# Dephasing versus measurement rate of a point-contact detector

A point contact is a short, narrow conducting channel between a source and a drain. Beside it sits a charge qubit, an electron that can occupy either of two sites. The two positions set two different potentials in the channel, and so two different currents. The **measurement rate** $\Gamma_{\rm meas}$ says how fast the drain current tells the positions apart. The **dephasing rate** $\Gamma_\varphi$ says how fast the passing electrons destroy a superposition of them. We derive both rates twice, first by following single electrons and then from the fluctuations of operators, and apply them to a model graphene constriction with several channels.

## Model and conventions

**Qubit.** Its states are $|1\rangle$ and $|2\rangle$, and the total Hamiltonian is $H=\sum_j |j\rangle\langle j|\otimes H_j$, where $H_j$ acts on the detector. There is no tunnelling between the sites. The two populations are therefore conserved, which makes this a non-demolition measurement. Qubit and detector start uncorrelated.

**Detector.** Its electrons do not interact with one another and scatter elastically. There are several channels $n$, each with $g$ identical copies that count spin and any valley degeneracy. Setting $g=1$ gives rates per spin channel. Neither qubit state mixes channels or copies.

**Bias.** The temperature is zero. With $e>0$ and $V>0$, the source is filled up to the energy $eV$ and the drain up to the energy $0$. The range $0<E<eV$ is the bias window. Current is counted positive along the electron flow, and we write

$$\nu=\frac{eV}{h}.$$

The observation time $\tau$ satisfies $\nu\tau\gg1$, and rates are defined by the terms that grow in proportion to $\tau$.

**Amplitudes.** With the qubit in state $j$, an electron from the source is reflected or transmitted with the amplitudes

$$r_j=\sqrt{R_j}\,e^{i\gamma_j},\qquad t_j=\sqrt{T_j}\,e^{i(\gamma_j+\theta_j)},\qquad R_j=1-T_j .$$

They are taken to be constant across the bias window. Here $T_j$ is the transmission probability, $\gamma_j$ a common phase, and $\theta_j$ the phase of transmission relative to reflection. Subscripts 1 and 2 refer to the qubit, and the channel label $n$ is dropped while a single channel is discussed. Differences are written $\Delta T=T_2-T_1$, and likewise for other quantities. A $T$ without a qubit label is the mean of $T_1$ and $T_2$, and

$$w=T(1-T).$$

**Weak coupling** means $0<T_n<1$, $|\Delta T_n|\ll w_n$ and $|\Delta\theta_n|\ll1$ in every channel.

**The two rates.** The off-diagonal element $\rho_{12}$ of the qubit's density matrix measures its coherence, and $\Gamma_\varphi$ is defined by $|\rho_{12}(\tau)|\propto e^{-\Gamma_\varphi\tau}$.

Let $S$ be the one-sided spectral density of the current noise at zero frequency. In this convention the current averaged over a time $\tau$ has the variance $\sigma^2=S/(2\tau)$. At weak coupling, $S$ is the same for both qubit states to leading order. If the mean currents differ by $\Delta I$, we define

$$\Gamma_{\rm meas}=\frac{(\Delta I)^2}{4S}.\tag{1}$$

For Gaussian readings and a decision threshold midway between the two means, the probability of a wrong decision is then

$$P_{\rm err}=\frac12\,\mathrm{erfc}\!\left(\frac{|\Delta I|}{2\sqrt2\,\sigma}\right)=\frac12\,\mathrm{erfc}\sqrt{\Gamma_{\rm meas}\tau}.\tag{2}$$

The efficiency of the detector is $\eta=\Gamma_{\rm meas}/\Gamma_\varphi$, and the detector is called **ideal** when $\eta=1$.

## The result

At any coupling strength,

$$\Gamma_\varphi=-g\,\frac{eV}{h}\sum_n\ln\left|t_1t_2^*+r_1r_2^*\right|_n .\tag{3}$$

At weak coupling,

$$\Gamma_\varphi\simeq g\,\frac{eV}{h}\sum_n\left[\frac{(\Delta T_n)^2}{8w_n}+\frac{w_n(\Delta\theta_n)^2}{2}\right],\tag{4}$$

$$\Gamma_{\rm meas}\simeq g\,\frac{eV}{h}\,\frac{\left(\sum_n\Delta T_n\right)^2}{8\sum_n w_n}.\tag{5}$$

For a single channel, Eq. (5) is the first term of Eq. (4), and ideality means $\Delta\theta=0$. With several channels, ideality requires two things: every $\Delta\theta_n$ vanishes, and $\Delta T_n/w_n$ is the same in every channel.

## Route A: follow the electrons one at a time

### A1. The bias supplies a regular train of electrons

Take the incoming source states $|E\rangle$ of one copy of one channel, normalised by $\langle E|E'\rangle=\delta(E-E')$. For each integer $m$, form the wave packet

$$|m\rangle=\frac{1}{\sqrt{eV}}\int_0^{eV}dE\;e^{iEm\tau_0/\hbar}\,|E\rangle,\qquad \tau_0=\frac{h}{eV}.$$

Free evolution over a time $\tau$ multiplies $|E\rangle$ by $e^{-iE\tau/\hbar}$, so packet $m$ is packet $0$ delayed by $m\tau_0$. With $y=E/eV$, the overlap of two packets is

$$\langle m'|m\rangle=\int_0^1 dy\;e^{2\pi i(m-m')y}=\delta_{mm'} .$$

By the completeness of Fourier series, the packets span the bias window. Filling all the energy states of the window is therefore the same as putting one electron into each packet. Electrons arrive at the rate $1/\tau_0=\nu$, and $M=\nu\tau$ of them are scattered during the observation.

Below the window, the incoming states from both sides are full. Both outgoing states are then full whichever site the qubit occupies, and scattering multiplies the state by a phase factor. Above the window, all states are empty. Neither range changes $|\rho_{12}|$ or carries a net current.

### A2. Each electron multiplies the coherence by an overlap

With the qubit in state $j$, a packet leaves in the state

$$|\chi_j\rangle=r_j\,|\text{reflected}\rangle+t_j\,|\text{transmitted}\rangle .$$

The amplitudes do not depend on energy, so different packets remain orthogonal after scattering, and the overlap of two many-electron states is the product of the overlaps of the individual packets. Apart from phase factors, a qubit prepared in $b_1|1\rangle+b_2|2\rangle$ and its $M$ electrons end in the state

$$b_1|1\rangle\,|\chi_1\rangle^{\otimes M}+b_2|2\rangle\,|\chi_2\rangle^{\otimes M}.$$

Tracing out the electrons gives

$$|\rho_{12}(\tau)|=|b_1b_2^*|\,|O|^M,\qquad O=\langle\chi_2|\chi_1\rangle=t_1t_2^*+r_1r_2^* .$$

Since $|O|^M=\exp(\nu\tau\ln|O|)$, this copy of this channel contributes $-\nu\ln|O|$ to the dephasing rate. The overlaps of different channels and copies multiply, so their rates add. This is Eq. (3).

### A3. Expand the overlap

Write $\sqrt{T_j}=\sin\alpha_j$ and $\sqrt{R_j}=\cos\alpha_j$. The common phases drop out of the modulus, leaving

$$|O|^2=T_1T_2+R_1R_2+2\sqrt{T_1T_2R_1R_2}\,\cos\Delta\theta .$$

Substituting $\cos\Delta\theta=1-2\sin^2(\Delta\theta/2)$ completes a square:

$$|O|^2=\cos^2\Delta\alpha-\sin2\alpha_1\,\sin2\alpha_2\,\sin^2\frac{\Delta\theta}{2}.$$

At weak coupling, $\sin2\alpha_j\simeq2\sqrt w$ and $\Delta T\simeq2\sqrt w\,\Delta\alpha$. To second order, $|O|^2\simeq1-(\Delta\alpha)^2-w(\Delta\theta)^2$, and therefore

$$-\ln|O|\simeq\frac{(\Delta\alpha)^2}{2}+\frac{w(\Delta\theta)^2}{2}=\frac{(\Delta T)^2}{8w}+\frac{w(\Delta\theta)^2}{2}.$$

Summing over channels and copies gives Eq. (4).

### A4. Count the transmitted electrons

Each packet reaches the drain independently, with probability $T$. The number transmitted out of $M$ is binomial, with mean $MT$ and variance $Mw$. For the total count $K$ over all channels and copies,

$$\langle K\rangle=g\nu\tau\sum_nT_n,\qquad \mathrm{Var}\,K=g\nu\tau\sum_nw_n .$$

The averaged current is $eK/\tau$. Equating its variance to $S/(2\tau)$ gives $S=2e^2\,\mathrm{Var}\,K/\tau$, so

$$\Delta I=ge\nu\sum_n\Delta T_n,\qquad S=2ge^2\nu\sum_nw_n .\tag{6}$$

Inserting these into Eq. (1) gives Eq. (5).

### A5. Subtract the two rates

Define the sensitivity of a channel, and its weighted mean, by

$$x_n=\frac{\Delta T_n}{w_n},\qquad \bar x=\frac{\sum_nw_nx_n}{\sum_nw_n}.$$

The first term of Eq. (4) is $(g\nu/8)\sum_nw_nx_n^2$, while Eq. (5) is $(g\nu/8)\,\bar x^2\sum_nw_n$. The identity $\sum_nw_nx_n^2=\bar x^2\sum_nw_n+\sum_nw_n(x_n-\bar x)^2$ then gives

$$\Gamma_\varphi=\Gamma_{\rm meas}+\underbrace{\frac{g\nu}{8}\sum_nw_n(x_n-\bar x)^2}_{\Gamma_{\rm mismatch}}+\underbrace{\frac{g\nu}{2}\sum_nw_n(\Delta\theta_n)^2}_{\Gamma_{\rm phase}} .\tag{7}$$

Both extra terms are sums of squares with positive weights. Hence $\eta\le1$, with equality if and only if all $x_n$ are equal and all $\Delta\theta_n$ vanish.

The two losses have different origins. If each channel had its own ammeter, the separate measurement rates would add up to $\Gamma_{\rm meas}+\Gamma_{\rm mismatch}$, so $\Gamma_{\rm mismatch}$ is lost by merging the currents in one drain. The term $\Gamma_{\rm phase}$ would be missed even by the separate ammeters, because the counting probabilities do not contain $\theta$.

## Route B: treat the detector as a source of phase noise

This route starts again from the model. It represents the detector's action on the qubit, its back-action, by a fluctuating phase operator, and compares that operator with the one for the transferred charge.

### B1. The phase operator

Impose periodic boundary conditions over the time $\tau$. The energy axis then splits into cells of width $h/\tau$, and the window holds $\nu\tau$ cells for each copy of each channel. A cell has two incoming modes, $s$ from the source and $d$ from the drain, with annihilation operators $c_s$ and $c_d$. A $2\times2$ matrix $X$ given in each cell defines the many-electron operator

$$\hat X=\sum_{\rm cells}\;\sum_{k,l\in\{s,d\}}c_k^\dagger X_{kl}\,c_l .$$

A full cell is an eigenstate of its term in this sum, with eigenvalue $\mathrm{tr}\,X$, and an empty cell is an eigenstate with eigenvalue zero. All fluctuations therefore come from the window, where $s$ is full and $d$ is empty.

Let the columns of the scattering matrix stand for the incoming modes $s$ and $d$, and its rows for the waves leaving towards the source and the drain. The first column is $(r_j,t_j)$, and unitarity fixes the second up to a phase. In the window that phase acts on an empty mode, while $\gamma_j$ multiplies the whole state by a phase factor. Neither affects $|\rho_{12}|$ or the current, so we may take

$$U_j=\begin{pmatrix}r_j&-t_j^*\\ t_j&r_j\end{pmatrix},\qquad r_j=\sqrt{R_j},\qquad t_j=\sqrt{T_j}\,e^{i\theta_j}.$$

Let $\mathcal U_j$ be the many-electron scattering operator generated by $U_j$. The form of $H$ gives $\rho_{12}(\tau)=\rho_{12}(0)\langle\mathcal U_2^\dagger\mathcal U_1\rangle$ up to a phase factor, with the average taken in the incoming state. Define a Hermitian matrix $\Lambda$ by

$$W=U_2^\dagger U_1=e^{i\Lambda}.$$

The single-electron map $e^{i\Lambda}$ generates the many-electron operator $e^{i\hat\Lambda}$, so

$$|\rho_{12}(\tau)|=|\rho_{12}(0)|\,\left|\langle e^{i\Phi}\rangle\right|,\qquad \Phi=\hat\Lambda .$$

The operator $\Phi$ is the phase that the detector adds to the qubit, and its spread causes the dephasing.

### B2. The phase performs a random walk

Since $\det W=1$, the eigenvalues of $\Lambda$ can be chosen as $\pm\lambda$, with eigenvectors $v_\pm$. A cell in the window adds the step $\pm\lambda$ to $\Phi$ with probability $p_\pm=|\langle v_\pm|s\rangle|^2$, where $p_++p_-=1$. Different cells are independent, and each multiplies $\langle e^{i\Phi}\rangle$ by a factor whose squared modulus is

$$\left|p_+e^{i\lambda}+p_-e^{-i\lambda}\right|^2=1-4p_+p_-\sin^2\lambda .\tag{8}$$

To express this through the amplitudes, expand $W_{ds}$ in the eigenvectors:

$$W_{ds}=e^{i\lambda}\langle d|v_+\rangle\langle v_+|s\rangle+e^{-i\lambda}\langle d|v_-\rangle\langle v_-|s\rangle .$$

The two products of brackets are opposite, because their sum is $\langle d|s\rangle=0$, and each has the modulus $\sqrt{p_+p_-}$. Thus $|W_{ds}|^2=4p_+p_-\sin^2\lambda$. Direct matrix multiplication gives $W_{ds}=t_1r_2-r_1t_2$. Multiplying the factors of all cells yields

$$\Gamma_\varphi=-\frac{g\nu}{2}\sum_n\ln\left(1-|t_1r_2-r_1t_2|_n^2\right).\tag{9}$$

Lagrange's identity for the two unit vectors $(r_j,t_j)$ reads

$$|t_1t_2^*+r_1r_2^*|^2+|t_1r_2-r_1t_2|^2=1,$$

so Eq. (9) is Eq. (3).

### B3. Weak coupling from the variance of the phase

One step of the walk has the variance $4p_+p_-\lambda^2$. For small $\lambda$, Eq. (8) shows that the step lowers $\ln|\rho_{12}|$ by $2p_+p_-\lambda^2$, which is half that variance. Hence

$$\Gamma_\varphi\simeq\frac{\mathrm{Var}\,\Phi}{2\tau}.\tag{10}$$

Acting on a cell in the window, $\hat X$ either leaves the electron in $s$, with amplitude $X_{ss}$, or moves it to $d$, with amplitude $X_{ds}$. The first process gives the mean and the second the fluctuation $\delta\hat X=\hat X-\langle\hat X\rangle$. For Hermitian matrices $X$ and $Y$ it follows that

$$\langle\delta\hat X\,\delta\hat Y\rangle=g\nu\tau\sum_n\left(X_{ds}^*\,Y_{ds}\right)_n .\tag{11}$$

To first order in the changes, $W\simeq1+i\Lambda$, so $i\Lambda_{ds}\simeq t\,\Delta r-r\,\Delta t$. Differentiating $r=\sqrt{1-T}$ and $t=\sqrt T e^{i\theta}$ gives

$$\Lambda_{ds}\simeq i\,e^{i\theta}\left(\frac{\Delta T}{2\sqrt w}+i\sqrt w\,\Delta\theta\right).\tag{12}$$

Equation (11) now gives

$$\mathrm{Var}\,\Phi=g\nu\tau\sum_n\left[\frac{(\Delta T_n)^2}{4w_n}+w_n(\Delta\theta_n)^2\right],$$

and Eq. (10) turns this into Eq. (4).

### B4. The charge operator

The net number of electrons delivered to the drain is the number going into it minus the number coming out of it. With the projector $P=\mathrm{diag}(0,1)$, this is the operator $K=\hat C$, where

$$C=U^\dagger PU-P=\begin{pmatrix}T&\sqrt w\,e^{-i\theta}\\ \sqrt w\,e^{i\theta}&-T\end{pmatrix}.$$

The trace vanishes, so full cells carry no current. In the window, the element $C_{ss}=T$ shows that the mean count differs between the qubit states by $\Delta\langle K\rangle=g\nu\tau\sum_n\Delta T_n$. Equation (11) gives $\mathrm{Var}\,K=g\nu\tau\sum_nw_n$. With $\Delta I=e\,\Delta\langle K\rangle/\tau$ and $S=2e^2\,\mathrm{Var}\,K/\tau$, Eq. (1) becomes

$$\Gamma_{\rm meas}=\frac{(\Delta\langle K\rangle)^2}{8\tau\,\mathrm{Var}\,K},\tag{13}$$

which is Eq. (5).

### B5. The bound is an uncertainty relation

Equations (11) and (12) give the correlation between charge and phase:

$$\langle\delta K\,\delta\Phi\rangle=g\nu\tau\sum_n\left(\frac i2\,\Delta T_n-w_n\Delta\theta_n\right).$$

Its imaginary part fixes the mean commutator, $\langle[K,\Phi]\rangle=i\,\Delta\langle K\rangle$. A detector that produces a signal therefore has a charge and a back-action phase that do not commute. Robertson's uncertainty relation gives

$$\mathrm{Var}\,K\;\mathrm{Var}\,\Phi\ge\tfrac14(\Delta\langle K\rangle)^2 .$$

Dividing by $2\tau\,\mathrm{Var}\,K$ and using Eqs. (10) and (13), we obtain $\Gamma_\varphi\ge\Gamma_{\rm meas}$.

Equality in Robertson's relation holds if and only if $\delta\Phi$ and $\delta K$, acting on the state, give vectors that differ by a purely imaginary factor. Here this means $\Lambda_{ds}=i\kappa\,C_{ds}$, with one real $\kappa$ for all channels. By Eq. (12), the condition is

$$\frac{\Delta T_n}{2\sqrt{w_n}}+i\sqrt{w_n}\,\Delta\theta_n=\kappa\sqrt{w_n}.$$

The imaginary part requires $\Delta\theta_n=0$, and the real part requires $\Delta T_n/w_n=2\kappa$ in every channel. These are the two conditions found by Route A.

## What each route assumes

Both routes assume conserved qubit populations, an uncorrelated initial state, non-interacting electrons, elastic scattering without channel mixing, zero temperature and $\nu\tau\gg1$. In both, the recorded signal is the time-averaged total current. Equation (3) was obtained without weak coupling, whereas Eqs. (4), (5) and (7) and the ideality conditions use it. Gaussian readings are assumed for the error probability in Eq. (2).

The routes use these premises at different steps.

| Premise | Route A | Route B |
|---|---|---|
| Zero temperature | Every source packet in the window holds one electron, and every drain packet is empty | Every cell is full, empty, or has $s$ full and $d$ empty |
| Long observation | A whole number of packets is taken to be completely scattered | Cells of width $h/\tau$ are taken to scatter independently |
| Constant amplitudes | Outgoing packets stay orthogonal, so their overlaps multiply | All window cells of a channel contribute equally |
| No channel mixing | Each electron has two possible exits, so counts are binomial | The matrices $\Lambda$ and $C$ split into $2\times2$ blocks |
| Weak coupling | The overlap is expanded to second order | The phase steps are small, so the variance sets the decay |

Route A needs constant amplitudes to factorise the outgoing state. Route B uses them to replace a sum over cells by the factor $\nu\tau$. If the amplitudes vary with energy and the cells still scatter independently, Route B therefore gives Eq. (3) with $eV$ replaced by the integral $\int_0^{eV}dE$ over the logarithm.

## A model graphene constriction

Take a model constriction with an assumed degeneracy $g$ = 4 for spin and valley, and three channels a, b and c, at a bias of 0.1 mV. The values of $T_n$, $\Delta T_n$ and $\Delta\theta_n$ in the table are assumed, so all the results below belong to this model.

| Channel | $T_n$ | $\Delta T_n$ | $\Delta\theta_n$ (rad) | $w_n$ | $x_n$ |
|---|---|---|---|---|---|
| a | 0.9 | 0.001 | 0.01 | 0.0900 | 0.0111 |
| b | 0.5 | 0.005 | 0.02 | 0.250 | 0.0200 |
| c | 0.2 | 0.012 | 0.01 | 0.160 | 0.0750 |

Electrons arrive at the rate $\nu$ = 2.42 × 10¹⁰ s⁻¹ in each copy of each channel. Equation (6) gives a signal $\Delta I$ = 0.279 nA and a noise density $S$ = 2.48 × 10⁻²⁷ A²/Hz. The measurement rate is then 7.83 × 10⁶ s⁻¹.

The logarithmic formula (3) gives a dephasing rate of 1.8272 × 10⁷ s⁻¹, and its weak-coupling form (4) gives 1.8269 × 10⁷ s⁻¹. In the decomposition (7), $\Gamma_{\rm mismatch}$ is 4.39 × 10⁶ s⁻¹ and $\Gamma_{\rm phase}$ is 6.04 × 10⁶ s⁻¹. The mismatch arises because channel c is more sensitive than the weighted mean $\bar x$ = 0.0360, while channels a and b are less sensitive.

The next table changes the response to the qubit at fixed $T_n$ and bias, using Eqs. (4) and (5).

| Response to the qubit | $\Gamma_{\rm meas}$ (s⁻¹) | $\Gamma_\varphi$ (s⁻¹) | $\eta$ |
|---|---|---|---|
| As assumed above | 7.83 × 10⁶ | 1.83 × 10⁷ | 0.429 |
| All $\Delta\theta_n=0$ | 7.83 × 10⁶ | 1.22 × 10⁷ | 0.641 |
| All $\Delta\theta_n=0$ and $\Delta T_n=\bar x\,w_n$ | 7.83 × 10⁶ | 7.83 × 10⁶ | 1 |
| All $\Delta\theta_n=0$ and $\Delta T_c=-\Delta T_a-\Delta T_b$ | 0 | 4.06 × 10⁶ | 0 |

Removing the phase changes raises the efficiency but leaves it below one. Redistributing the same total transmission change in proportion to $w_n$ then makes the detector ideal. In the last row the current changes cancel, so the constriction dephases the qubit while its mean current carries no signal.

The efficiency $\eta$ from Eqs. (4) and (5) is plotted against $\Delta T_c$, with and without the phase changes, keeping all $T_n$, $\Delta T_a$ and $\Delta T_b$ at their assumed values. Both curves fall to zero at $\Delta T_c$ = −0.006, where the current changes cancel. Without the phase changes, $\eta$ peaks at 0.97 near $\Delta T_c$ = 0.0030, where $x_c$ lies between $x_a$ and $x_b$; it stays below one because those two sensitivities still differ.

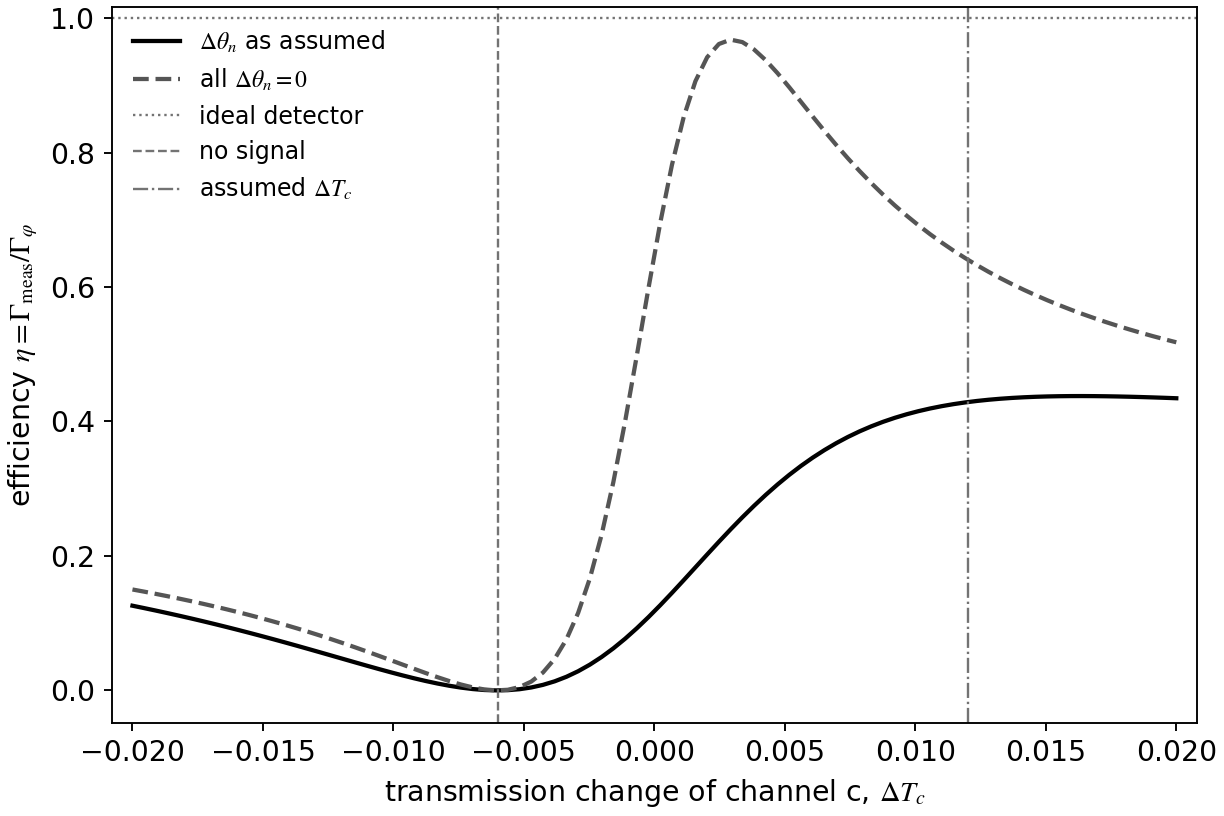

By Eq. (2), an error probability of 0.01 requires $\Gamma_{\rm meas}\tau$ = 2.71. In each of the first three rows this is a readout time of 345 ns, for which $\nu\tau$ = 8350. The fraction of the coherence left after that time is $e^{-\Gamma_{\rm meas}\tau/\eta}$. It is 0.00182 in the first row and 0.0668 for the ideal detector.

## Consequences for design

Both rates are proportional to $V$. Within the model, raising the bias shortens the readout and leaves $\eta$ unchanged, so the efficiency has to be set through the scattering amplitudes.

**Symmetry removes the phase term.** Suppose that, for both qubit states, a channel has the same reflection amplitude and the same transmission amplitude from either side. Orthogonality of the columns of its scattering matrix then requires $rt^*+tr^*=0$, so $\cos\theta=0$ and $\theta=\pm\pi/2$. Weak coupling excludes a jump between these two values, and so $\Delta\theta=0$.

**Equal sensitivities remove the mismatch term.** Suppose that each channel turns on with the Fermi energy $E_F$ according to

$$T_n=\frac{1}{1+e^{(E_n-E_F)/\epsilon_n}},$$

with a threshold $E_n$ and a width $\epsilon_n\gg eV$. If the qubit shifts the threshold by a small amount $\delta_n$, differentiation gives $\Delta T_n=-w_n\delta_n/\epsilon_n$, so $x_n=-\delta_n/\epsilon_n$. A symmetric constriction of this kind is ideal at weak coupling if and only if the threshold shift, measured in units of the turn-on width, is the same in every channel.